Off-diagonal Wick theorem for two non-orthogonal determinants, with a spin-projected Hubbard dimer

1. Premises and conventions

I work in a finite orthonormal spin-orbital basis p = 1…M with fermion operators obeying {a_p, a_q†} = δ_pq and {a_p, a_q} = 0. The vacuum |0⟩ satisfies a_p|0⟩ = 0. My two N-electron determinants are

|Φ⟩ = b_1† b_2† … b_N† |0⟩, with b_i† = Σ_p a_p† (C_Φ)_pi,
|Ψ⟩ = d_1† d_2† … d_N† |0⟩, with d_i† = Σ_p a_p† (C_Ψ)_pi.

C_Φ and C_Ψ are M × N matrices with orthonormal columns. I use this orthonormality in section 5; sections 2 to 4 hold without it. The overlap matrix of the occupied orbitals is

S = C_Φ† C_Ψ, so that S_ij = {b_i, d_j†}.

What I want is ⟨Φ|X|Ψ⟩ for any product X of creation and annihilation operators, first for det S ≠ 0 and then for singular S.

2. The overlap

The bra is ⟨Φ| = ⟨0| b_N … b_1, so b_1 acts first on |Ψ⟩. I anticommute it to the right until it meets the vacuum:

b_1 d_1† … d_N† |0⟩ = Σ_j (−1)^(j+1) S_1j (d_1† … d_N† without d_j†) |0⟩.

This is the Laplace expansion of a determinant along its first row. Repeating the step with b_2, …, b_N expands each remaining minor, and therefore

⟨Φ|Ψ⟩ = det S. (1)

3. Splitting each operator into two parts

Let det S ≠ 0. I define the M × M matrix

P = C_Ψ S⁻¹ C_Φ†. (2)

Three properties follow by multiplication:

P C_Ψ = C_Ψ S⁻¹ S = C_Ψ,
C_Φ† P = S S⁻¹ C_Φ† = C_Φ†,
P² = C_Ψ S⁻¹ S S⁻¹ C_Φ† = P.

So P is a projector, in general an oblique one. I use it to write each elementary operator A as A = A⁺ + A⁻ with

⟨Φ| A⁺ = 0 and A⁻ |Ψ⟩ = 0. (3)

For an annihilation operator I take

(a_q)⁺ = Σ_r P_qr a_r, (a_q)⁻ = Σ_r (1 − P)_qr a_r.

Check of the plus part: by (2) it equals Σ_i (C_Ψ S⁻¹)_qi b_i. Each term vanishes to the right of the bra, because ⟨Φ|b_i is the adjoint of b_i†|Φ⟩, which contains b_i† twice.

Check of the minus part: its anticommutator with d_i† is [(1 − P) C_Ψ]_qi = 0. It therefore passes through all d_i† and annihilates the vacuum.

For a creation operator the roles of P and 1 − P are exchanged:

(a_p†)⁻ = Σ_r a_r† P_rp, (a_p†)⁺ = Σ_r a_r† (1 − P)_rp.

Check of the minus part: it equals Σ_i d_i† (S⁻¹ C_Φ†)_ip, and d_i†|Ψ⟩ = 0 because d_i† then occurs twice.

Check of the plus part: its anticommutator with b_i is [C_Φ†(1 − P)]_ip = 0. It therefore passes to the left through all b_i and meets ⟨0|, where ⟨0|a_r† = 0.

4. The theorem for det S ≠ 0

I write ⟨X⟩ = ⟨Φ|X|Ψ⟩ / ⟨Φ|Ψ⟩. Let A_1, …, A_n be elementary operators. By (3) I may replace A_1 by A_1⁻ next to the bra. The anticommutator of two operators that are linear in a and a† is a number, so moving A_1⁻ to the right gives

⟨A_1 A_2 … A_n⟩ = Σ_{j=2…n} (−1)^j {A_1⁻, A_j} ⟨A_2 … A_n without A_j⟩. (4)

The last term of the move, with A_1⁻ acting on |Ψ⟩, is zero by (3).

The case n = 2 identifies the number: ⟨A_1 A_j⟩ = {A_1⁻, A_j}. I call it the contraction of A_1 with A_j. Inserting the minus parts of section 3, I obtain

⟨a_p† a_q⟩ = Σ_r P_rp {a_r†, a_q} = P_qp,
⟨a_q a_p†⟩ = Σ_r (1 − P)_qr {a_r, a_p†} = δ_qp − P_qp,
⟨a_p a_q⟩ = ⟨a_p† a_q†⟩ = 0. (5)

Note the index order: the annihilator labels the row of P, and the creator labels the column.

Applying (4) again to each remaining product reduces an even string to a sum over all complete pairings. Each pairing carries the sign of the permutation that brings the partners together, with the original order kept inside each pair. An odd string changes the particle number and gives zero, since both determinants contain N electrons. Hence

⟨Φ|A_1 … A_n|Ψ⟩ = det S × (signed sum over complete pairings with contractions (5)). (6)

For a k-body string, the creators p_1 … p_k stand to the left and the annihilators are in reversed order. In (4), a_{p_1}† can be contracted with an annihilator a_{q_j}, which stands at position 2k + 1 − j. The sign is then (−1)^(j+1), as in a Laplace expansion along the first column. The remaining string has the same form, so by induction

⟨Φ| a_{p_1}† … a_{p_k}† a_{q_k} … a_{q_1} |Ψ⟩ = det S × det[P_{q_i p_j}], i, j = 1…k. (7)

5. Singular S

If det S = 0, the inverse in (2) does not exist. To see what happens to the product in (7), I use the singular value decomposition

S = W Σ V†, Σ = diag(σ_1, …, σ_N), σ_i ≥ 0,

with W and V unitary, and pass to the paired orbitals

F = C_Φ W, G = C_Ψ V, so that F†G = Σ.

Mixing the occupied orbitals multiplies a determinant by the determinant of the mixing matrix. The determinants built from F and G are thus det W |Φ⟩ and det V |Ψ⟩. Consequently an element between |Φ⟩ and |Ψ⟩ equals the element between the paired determinants times the phase

θ = det W (det V)*, |θ| = 1.

Suppose first that all σ_i > 0. Then P = G Σ⁻¹ F†. For a set I of k occupied labels, let G[q,I] be the k × k block of G with rows q_1 … q_k and columns I, and let F[p,I] be defined likewise. The Cauchy–Binet theorem gives

det[P_{q_i p_j}] = Σ_I det G[q,I] (Π_{i∈I} 1/σ_i) (det F[p,I])*.

I multiply by det S = θ Π_i σ_i. Every denominator cancels against a factor of the overlap:

⟨Φ| a_{p_1}† … a_{p_k}† a_{q_k} … a_{q_1} |Ψ⟩ = θ Σ_I (Π_{i∉I} σ_i) det G[q,I] (det F[p,I])*. (8)

It remains to show that (8) holds when some σ_i vanish. I replace G by G + εF with ε > 0. Because F†F = 1, the paired overlap becomes Σ + ε1, which is invertible, and the derivation above applies with σ_i + ε. The matrix element is a polynomial in ε, since each creation operator is linear in ε. The right side is a polynomial in ε too. Letting ε → 0 on both sides proves (8) for singular S.

Now let exactly m singular values be zero, and let Z be the set of their labels. A term of (8) vanishes unless I contains Z, because otherwise a zero factor remains in the product. I read off three cases.

If k < m, no set I of k labels can contain Z, so every k-body element vanishes.

If k = m, the single set I = Z remains. The element is θ (Π_{i∉Z} σ_i) det G[q,Z] (det F[p,Z])*.

If k > m, the sum runs over the sets I that contain Z, and it is finite. Individual elements may still be zero through their minors.

So det S times the Wick sum has a finite limit at singular S, even where single contractions diverge.

6. The broken-symmetry dimer

My model system is a pair of tunnel-coupled quantum dots in a semiconductor, with one orbital per dot and two electrons. Its Hamiltonian is

H = −t Σ_s (a_1s† a_2s + a_2s† a_1s) + U Σ_i n_i↑ n_i↓, t > 0, U > 0.

The broken-symmetry determinant |Φ⟩ has an ↑ orbital u = (cos η, sin η) and a ↓ orbital v = (sin η, cos η) on dots 1 and 2, with 0 ≤ η ≤ π/4. I set g = sin 2η, so that u_i v_i = g/2 and u_i² + v_i² = 1 on each dot.

For the projection I need |Ψ⟩ = R(β)|Φ⟩ with R(β) = exp(−iβS_y), where S_y is in units of ħ. With x = cos(β/2) and y = sin(β/2), the rotation sends ↑ to x↑ + y↓ and ↓ to −y↑ + x↓. The occupied orbitals of |Ψ⟩ are then (xu, yu) and (−yv, xv) in their (↑, ↓) parts. Since u·v = g,

S = [[x, −gy], [gy, x]], D = det S = x² + g²y²,
S⁻¹ = (1/D) [[x, gy], [−gy, x]].

Inserting this in (2) gives the contractions, with the annihilator label first:

P(i↑, j↑) = (x²u_i + gy²v_i) u_j / D,
P(i↓, j↓) = (gy²u_i + x²v_i) v_j / D,
P(i↓, j↑) = xy (u_i − gv_i) u_j / D,
P(i↑, j↓) = −xy (v_i − gu_i) v_j / D. (9)

Hopping. For ↑ the two directions add up to [2x²u_1u_2 + gy²(u_1v_2 + u_2v_1)]/D. Here 2u_1u_2 = g and u_1v_2 + u_2v_1 = 1, so the sum is g(x² + y²)/D = g/D. For ↓ the same steps give g/D. After multiplication by D, the hopping kernel is −2tg.

Repulsion. By (7) each dot contributes D[P(i↑,i↑)P(i↓,i↓) − P(i↑,i↓)P(i↓,i↑)]. With (9) this equals (u_i v_i/D) B, where

B = (x²u_i + gy²v_i)(gy²u_i + x²v_i) + x²y²(u_i − gv_i)(v_i − gu_i)
= gx²y² + (g/2)(x⁴ + g²y⁴) + x²y²[(g/2)(1 + g²) − g]
= (g/2)(x² + y²)(x² + g²y²) = gD/2.

Each dot therefore gives g²/4, and the full energy kernel does not depend on β:

h = ⟨Φ|H R(β)|Φ⟩ = −2tg + Ug²/2. (10)

A singular point. At η = 0 I have g = 0 and D = x², and S vanishes at β = π, so m = 2. By section 5 all one-body elements are zero there. For the two-body element ⟨Φ|a_1↑† a_2↓† a_2↑ a_1↓|Ψ⟩, the contractions at β < π are P(1↓,1↑) = y/x and P(2↑,2↓) = −y/x, while P(1↓,2↓) = P(2↑,1↑) = 0. Both non-zero contractions diverge as β → π, yet D times their product is −y², which tends to −1. Formula (8) gives the same value: θ = 1, the minor of F is 1 and the minor of G is −1.

7. Spin projection

I decompose |Φ⟩ with the normalised states

|cov⟩ = (a_1↑† a_2↓† + a_2↑† a_1↓†)|0⟩/√2,
|ion⟩ = (a_1↑† a_1↓† + a_2↑† a_2↓†)|0⟩/√2,
|τ⟩ = (a_1↑† a_2↓† − a_2↑† a_1↓†)|0⟩/√2.

Multiplying out the two orbitals gives

|Φ⟩ = (|cov⟩ + g|ion⟩ + cos 2η |τ⟩)/√2.

The first two states are singlets, which R(β) leaves unchanged. The third is the triplet with S_z = 0. The S_z = 0 part of R(β)|τ⟩ is (x² − y²)|τ⟩ = cos β |τ⟩. Since H conserves spin, and since ½∫₀^π sin β dβ = 1 while ½∫₀^π sin β cos β dβ = 0, the weight ½ sin β keeps the singlet part in both kernels:

singlet norm = ½∫₀^π D sin β dβ = (1 + g²)/2,
singlet energy integral = ½∫₀^π h sin β dβ = h.

The projected energy is their ratio,

E_proj(g) = 2h/(1 + g²) = (Ug² − 4tg)/(1 + g²). (11)

8. Numerical illustration

I take the assumed parameters t = 0.2 meV and U = 1 meV. At β = 0 the overlap is 1 and the energy of the single determinant is h. Setting dh/dg = −2t + Ug = 0 gives g = 2t/U = 0.400, which is admissible because 2t < U.

For one rotated determinant I choose β = 2π/3. The overlap is D = 0.370, and on dot 1 the contractions (9) are

P(1↑,1↑) = 0.810
P(1↓,1↓) = 0.190
P(1↓,1↑) = 1.03
P(1↑,1↓) = 0.0448

The Wick sum times D is 0.0400, equal to g²/4 as derived.

The energies at this g are

single determinant: h = −0.0800 meV
after singlet projection: E_proj = −0.138 meV

Projection lowers the energy because h < 0 and 2/(1 + g²) > 1.

For comparison I diagonalise H in the S_z = 0 sector. From the states above, ⟨cov|H|cov⟩ = 0, ⟨ion|H|ion⟩ = U and ⟨cov|H|ion⟩ = −2t. The other two states of the sector, |τ⟩ and the odd combination of the doubly occupied dots, decouple with energies 0 and U. The lowest energy is therefore

E_min = [U − √(U² + 16t²)]/2 = −0.140 meV.

Projection at the determinant's own g thus recovers 96.1 percent of the difference h − E_min. If I instead minimise (11) itself, the optimum is g = [√(U² + 16t²) − U]/(4t) = 0.351. This lies between 0 and 1, so a determinant of the assumed form exists for it. Its singlet part is proportional to |cov⟩ + g|ion⟩, the lowest eigenvector of the 2 × 2 problem, and its projected energy equals E_min.

How does the energy depend on the orbital overlap g before and after singlet projection? The plot shows h from (10) and E_proj from (11) for t = 0.2 meV and U = 1 meV, with E_min as a horizontal line. The projected curve touches that line at g = 0.351, whereas h stays above it even at its own minimum, g = 0.400.

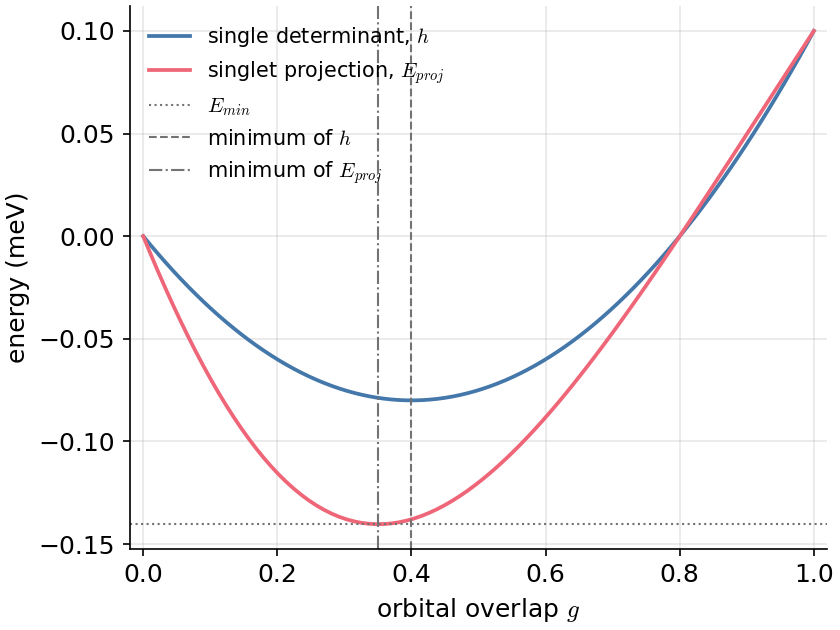

